\subsection*{The model and a wrong attempt}

\textbf{Student.} The attempt I am about to show is wrong. It concludes that a diffusion Monte Carlo time step proportional to $Z^{-2}$ gives the $1s$ and $6p$ electrons of bismuth the same energy error, and I cannot find the faulty line.

\textbf{Lecturer.} State the model first, and the error you will accept.

\textbf{Student.} I use Hartree atomic units, with energies in $E_{\mathrm h}$ and time steps in $\hbar/E_{\mathrm h}$. The electrons are nonrelativistic, independent and distinguishable. Each moves in the field of a fixed point charge $Z$, with Hamiltonian and ground-state energy
\begin{equation}
H_Z=-\frac12\nabla^2-\frac{Z}{r},\qquad E_Z=-\frac{Z^2}{2}.
\label{eq:model}
\end{equation}
I keep one core electron and one valence electron. The core electron is the $1s$, with the bare charge $Z_c=83$. For the $6p$ I assume an effective charge $Z_{\mathrm{eff}}=6$, which gives the hydrogenic level $-Z_{\mathrm{eff}}^2/(2\cdot 6^2)$. I replace that orbital by a nodeless ground state of the same energy, so that $Z_v=Z_{\mathrm{eff}}/6=1.0$. All numbers below belong to this model. My target is a time-step error of at most $\epsilon=0.001\,E_{\mathrm h}$ for each electron.

\textbf{Lecturer.} Which algorithm defines that error?

\textbf{Student.} The trial function is $\Psi(\mathbf r)=\psi(Z\mathbf r)$, with the same positive shape $\psi$ for both electrons. It gives the drift $\mathbf v=\nabla\ln\Psi$ and the local energy $E_L=H_Z\Psi/\Psi$. A step of length $\tau$ proposes
\begin{equation}
\mathbf r'=\mathbf r+\tau\,\mathbf v(\mathbf r)+\sqrt{\tau}\,\boldsymbol\chi ,
\label{eq:move}
\end{equation}
where $\boldsymbol\chi$ has three independent standard normal components. With $G(\mathbf r\to\mathbf r')$ the Gaussian density of this proposal, the move is accepted with probability
\begin{equation}
A=\min\left\{1,\frac{\Psi^2(\mathbf r')\,G(\mathbf r'\to\mathbf r)}{\Psi^2(\mathbf r)\,G(\mathbf r\to\mathbf r')}\right\}.
\label{eq:accept}
\end{equation}
If $\mathbf r_{\mathrm{new}}$ is the position after that decision, the weight of the walker is multiplied by
\begin{equation}
w=\exp\left\{-\frac{\tau}{2}\left[E_L(\mathbf r)+E_L(\mathbf r_{\mathrm{new}})\right]\right\}.
\label{eq:weight}
\end{equation}
The error $\Delta E(Z,\tau)$ is the weighted average of $E_L$ minus $E_Z$, in the limit of long times and infinite population. I assume that this limit exists.

\textbf{Lecturer.} Now write the wrong attempt, one claim to a line.

\textbf{Student.} Measuring lengths in units of $1/Z$ gives a scaling law with one function $f$ for both electrons. I take $f$ to be linear, with an assumed slope $c=0.1$ over an assumed range $0<x\le x_0=0.05$:
\begin{equation}
\Delta E(Z,\tau)=Z^2f(Z^2\tau),\qquad f(x)=cx .
\tag{W1}\label{eq:w1}
\end{equation}
The valence electron meets the target at
\begin{equation}
\tau_v=\frac{\epsilon}{cZ_v^4}=0.0100.
\tag{W2}\label{eq:w2}
\end{equation}
The argument of $f$ is $x=Z^2\tau$, so equal $x$ means equal accuracy:
\begin{equation}
Z_c^2\tau_c=Z_v^2\tau_v\quad\Longrightarrow\quad\Delta E(Z_c,\tau_c)=\Delta E(Z_v,\tau_v).
\tag{W3}\label{eq:w3}
\end{equation}
With $n=(Z_c/Z_v)^2=6889$, my wrong answer is
\begin{equation}
\tau_c^{\mathrm W}=\frac{\tau_v}{n}=1.45 \times 10^{-6},\qquad \Delta E(Z_c,\tau_c^{\mathrm W})=\epsilon\quad\text{(wrong)}.
\tag{W4}\label{eq:w4}
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer.} Halve both steps. A linear error loses half its value, so if both errors were $\epsilon$, both energies would fall by $\epsilon/2$. This check needs no knowledge of $E_Z$. What does your first line predict?

\textbf{Student.} It gives
\begin{equation}
\Delta E(Z,\tau)-\Delta E(Z,\tau/2)=\frac12\,cZ^4\tau .
\label{eq:halve}
\end{equation}
The valence energy falls by $5.00 \times 10^{-4}\,E_{\mathrm h}$, which is $\epsilon/2$. The core energy falls by $3.44\,E_{\mathrm h}$.

\textbf{Lecturer.} That is the symptom. An energy that you declared converged to $0.001\,E_{\mathrm h}$ moves by more than the whole valence binding energy, $0.50\,E_{\mathrm h}$. The two shifts stand in the ratio $n$, so a factor $Z^2$ has been lost between \eqref{eq:w1} and \eqref{eq:w4}.

\subsection*{The faulty line}

\textbf{Student.} But at equal $x$ the function $f$ has the same value for both electrons. Something must be equally accurate.

\textbf{Lecturer.} Divide \eqref{eq:w1} by the binding energy from \eqref{eq:model}:
\begin{equation}
\frac{\Delta E(Z,\tau)}{|E_Z|}=2f(Z^2\tau).
\label{eq:relative}
\end{equation}
Equal $x$ means equal \emph{relative} error, here $0.20$ percent for each electron. Your target $\epsilon$ is an \emph{absolute} error, an energy. The faulty line is \eqref{eq:w3}, which passes from one meaning of accuracy to the other. It should read
\begin{equation}
Z_c^2\tau_c=Z_v^2\tau_v\quad\Longrightarrow\quad\Delta E(Z_c,\tau_c)=n\,\Delta E(Z_v,\tau_v).
\label{eq:mended}
\end{equation}

\textbf{Student.} Why should I not be content with the same percentage?

\textbf{Lecturer.} You may choose that target, but it is a different one. The core is bound by $3444.5\,E_{\mathrm h}$, so an error of $\epsilon$ is a relative error of $2.90 \times 10^{-7}$. That is $n$ times smaller than the relative error you allowed the valence electron.

\subsection*{The mended derivation}

\textbf{Student.} Then I question the prefactor in \eqref{eq:w1}. If rescaling removes $Z$ from the walk, why does $Z^2$ survive in the error?

\textbf{Lecturer.} Derive it. Put $\mathbf s=Z\mathbf r$ and $x=Z^2\tau$. Since $\nabla=Z\nabla_s$ and $Z/r=Z^2/s$,
\begin{equation}
H_Z=Z^2h,\qquad h=-\frac12\nabla_s^2-\frac1s .
\label{eq:hscale}
\end{equation}
Define $\mathbf u=\nabla_s\ln\psi$ and $e=h\psi/\psi$, neither of which contains $Z$. Then $\mathbf v=Z\mathbf u$ and $E_L=Z^2e$. Multiply \eqref{eq:move} by $Z$ and substitute in \eqref{eq:weight}:
\begin{equation}
\mathbf s'=\mathbf s+x\,\mathbf u(\mathbf s)+\sqrt{x}\,\boldsymbol\chi ,\qquad
w=\exp\left\{-\frac{x}{2}\left[e(\mathbf s)+e(\mathbf s_{\mathrm{new}})\right]\right\}.
\label{eq:scaled}
\end{equation}
The density $G$ is $Z^3$ times the proposal density in $\mathbf s$, and that factor cancels in \eqref{eq:accept}. Proposal, acceptance and weight thus depend on $Z$ and $\tau$ through $x$ alone. So does the weighted average of $e$, which we write as $-\frac12+f(x)$. This defines $f$.

\textbf{Student.} So with the same random numbers, the same scaled starting point and the same $x$, the two electrons follow the same path in $\mathbf s$.

\textbf{Lecturer.} Yes, and at each point of that path the core records a local energy $n$ times that of the valence electron. The quantity you average is $Z^2e$, so
\begin{equation}
\Delta E(Z,\tau)=Z^2\left[-\frac12+f(x)\right]+\frac{Z^2}{2}=Z^2f(Z^2\tau).
\label{eq:law}
\end{equation}
One factor $Z^2$ converts the time step, and the other converts the energy.

\textbf{Student.} Does the rescaling also prove that $f$ is linear?

\textbf{Lecturer.} No, that remains your premise. For $\psi=\exp(-s)$ the local energy is constant and $f$ vanishes, so a slope $c>0$ presupposes another shape. Given $f=cx$, a fixed relative error $\delta$ and a fixed absolute error $\epsilon$ require
\begin{equation}
\tau_{\mathrm{rel}}=\frac{\delta}{2cZ^2},\qquad
\tau_{\mathrm{abs}}=\frac{\epsilon}{cZ^4}.
\label{eq:steps}
\end{equation}
The power $Z^{-2}$ follows from \eqref{eq:relative} for any $f$, since holding $x$ fixed holds the relative error fixed. The power $Z^{-4}$ uses linearity. Your core step should have been
\begin{equation}
\tau_c=\frac{\epsilon}{cZ_c^4}=\frac{\tau_v}{n^2}=2.11 \times 10^{-10}.
\label{eq:right}
\end{equation}

\textbf{Student.} An error of higher order might rescue my exponent.

\textbf{Lecturer.} Take $f=c_px^p$ with $c_p>0$ and $p>0$. Setting \eqref{eq:law} equal to $\epsilon$ gives
\begin{equation}
\tau_{\mathrm{abs}}=\left(\frac{\epsilon}{c_p}\right)^{1/p}Z^{-2-2/p}.
\label{eq:order}
\end{equation}
A quadratic error needs $Z^{-3}$, and no finite order reaches $Z^{-2}$.

\subsection*{Multiple time steps}

\textbf{Student.} I also object to using two steps in one walk. If I move the core electron $m$ times for each valence move, with $\tau_c=\tau_v/m$, do I not distort the sampled density?

\textbf{Lecturer.} Leave out the weights for a moment, and let $\Psi(\mathbf r_c,\mathbf r_v)$ be positive, whether or not it is a product. With $\mathbf v_i=\nabla_i\ln\Psi$, the drift and diffusion of electron $i$ change a density $\rho$ through the Fokker--Planck operator
\begin{equation}
L_i\rho=\frac12\nabla_i^2\rho-\nabla_i\cdot(\mathbf v_i\rho)
=\frac12\nabla_i\cdot\left[\Psi^2\,\nabla_i\frac{\rho}{\Psi^2}\right].
\label{eq:fp}
\end{equation}
For $\rho=\Psi^2$ the inner gradient vanishes. Hence $L_c\Psi^2=0$ and $L_v\Psi^2=0$ separately, and any product of the propagators $\exp(t_iL_i)$ preserves $\Psi^2$, whatever the fixed times $t_i$.

\textbf{Student.} My finite move is not $\exp(\tau L_i)$.

\textbf{Lecturer.} The acceptance step supplies the same property. Let the configurations $\mathbf R$ and $\mathbf R'$ differ in the position of electron $i$. By \eqref{eq:accept}, the probability flow from one to the other is
\begin{equation}
\Psi^2(\mathbf R)\,G(\mathbf R\to\mathbf R')\,A
=\min\left\{\Psi^2(\mathbf R)\,G(\mathbf R\to\mathbf R'),\;\Psi^2(\mathbf R')\,G(\mathbf R'\to\mathbf R)\right\}.
\label{eq:balance}
\end{equation}
This is symmetric in $\mathbf R$ and $\mathbf R'$, and a rejected move leaves the walker in place. The transition operator $K_i$ of one move therefore preserves $\Psi^2$, and
\begin{equation}
K_vK_c^{\,m}\,\Psi^2=\Psi^2 .
\label{eq:subcycle}
\end{equation}
The premise is that $m$, the two steps and the labels $c$ and $v$ are fixed beforehand, independently of the positions.

\textbf{Student.} If the density is right at any step, how can there be a time-step error?

\textbf{Lecturer.} Equation \eqref{eq:subcycle} concerns the unweighted walk, while the energy is a weighted average. For your independent electrons, take a product trial function and apply \eqref{eq:weight} to each electron at each of its own moves. The weighted density then factorises, the local energies add, and so do the errors:
\begin{equation}
\Delta E_{\mathrm{tot}}=c\left(Z_c^4\tau_c+Z_v^4\tau_v\right).
\label{eq:total}
\end{equation}
The choice $m=n$ makes the relative errors equal, and $m=n^2$ makes the absolute errors equal. Both are integers for your charges.

\textbf{Student.} So is my ratio $n$ of no use for an absolute target?

\textbf{Lecturer.} It is the cheapest ratio when the target is set on the sum. Assume that all moves cost the same, so that the cost per unit imaginary time is $M=1/\tau_c+1/\tau_v$. Multiplying out gives
\begin{equation}
\frac{M\,\Delta E_{\mathrm{tot}}}{c}=\left(Z_c^2+Z_v^2\right)^2+\frac{\left(Z_c^2\tau_c-Z_v^2\tau_v\right)^2}{\tau_c\tau_v}.
\label{eq:cost}
\end{equation}
At fixed $\Delta E_{\mathrm{tot}}$ the cost is least when the last term vanishes, that is, for $m=n$. Allowing the pair a total error $2\epsilon$ then gives
\begin{equation}
\tau_c=\frac{2\epsilon}{cZ_c^2\left(Z_c^2+Z_v^2\right)},\qquad \tau_v=n\,\tau_c .
\label{eq:best}
\end{equation}
For $Z_c\gg Z_v$ this core step again falls as $Z_c^{-4}$. Compared with moving both electrons at $\tau_c$, subcycling divides the number of valence moves by $n$. The number of core moves is unchanged, so $M$ falls by the factor $2n/(n+1)$, which is less than 2.

\subsection*{The size of the error}

\textbf{Student.} Then here are the three choices for the bismuth model, in atomic units. Each has $x\le x_0$ for both electrons, so the linear form applies.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Wrong attempt & $\epsilon$ for each electron & $2\epsilon$ in total, least cost\\
\hline
$m$ & $n$ & $n^2$ & $n$\\
$\tau_c$ & $1.45 \times 10^{-6}$ & $2.11 \times 10^{-10}$ & $4.21 \times 10^{-10}$\\
$\tau_v$ & $0.0100$ & $0.0100$ & $2.90 \times 10^{-6}$\\
core error & $6.89$ & $0.00100$ & $0.00200$\\
valence error & $0.00100$ & $0.00100$ & $2.90 \times 10^{-7}$\\
$M$ & $6.89 \times 10^{5}$ & $4.75 \times 10^{9}$ & $2.37 \times 10^{9}$\\
\hline
\end{tabular}
\end{center}

My core step was too long by the factor $n=6889$. Its error is $n\epsilon=6.89\,E_{\mathrm h}$, or $187$ eV, where I had claimed $0.0272$ eV. But would that error not cancel in an energy difference?

\textbf{Lecturer.} In this model, removing the valence electron leaves the core walk unchanged, so at equal $\tau_c$ the core error cancels in the ionisation energy. If the two calculations instead have core slopes $c$ and $c(1+\eta)$, your step leaves a remainder $\eta n\epsilon$. Keeping its magnitude within $\epsilon$ requires $|\eta|\le 1/n=1.45 \times 10^{-4}$, which is a further premise.

\textbf{Student.} And for the total energy there is no such cancellation.

\textbf{Lecturer.} There your core error is $13.8$ times the valence binding energy, and your cost lies a factor $(n+1)/2=3445$ below the least cost that achieves a total error $2\epsilon$. For independent hydrogenic electrons with a common trial shape, a step proportional to $Z^{-2}$ holds the relative error fixed. With linear $f$, holding the absolute error fixed takes a step proportional to $Z^{-4}$.

How does the core error depend on the core charge for each of the three choices in your table? The plot varies $Z_c$ up to the bismuth value 83, at fixed $Z_v=1.0$, $c=0.1$ and $\epsilon=0.001\,E_{\mathrm h}$. All three agree at $Z_c=Z_v$, but your error $n\epsilon$ grows as $Z_c^2$ and passes the valence binding energy near $Z_c=22$, while the step proportional to $Z_c^{-4}$ holds the error at $\epsilon$ and the least-cost step keeps it below $2\epsilon$.

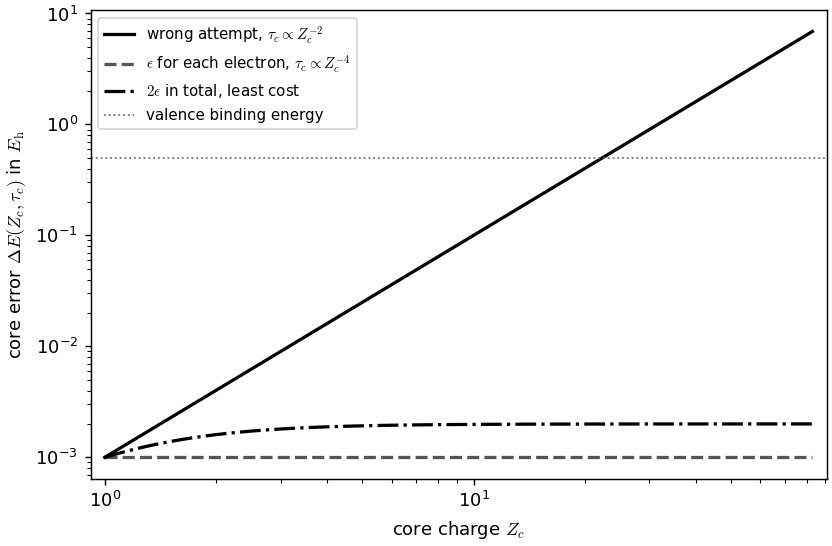

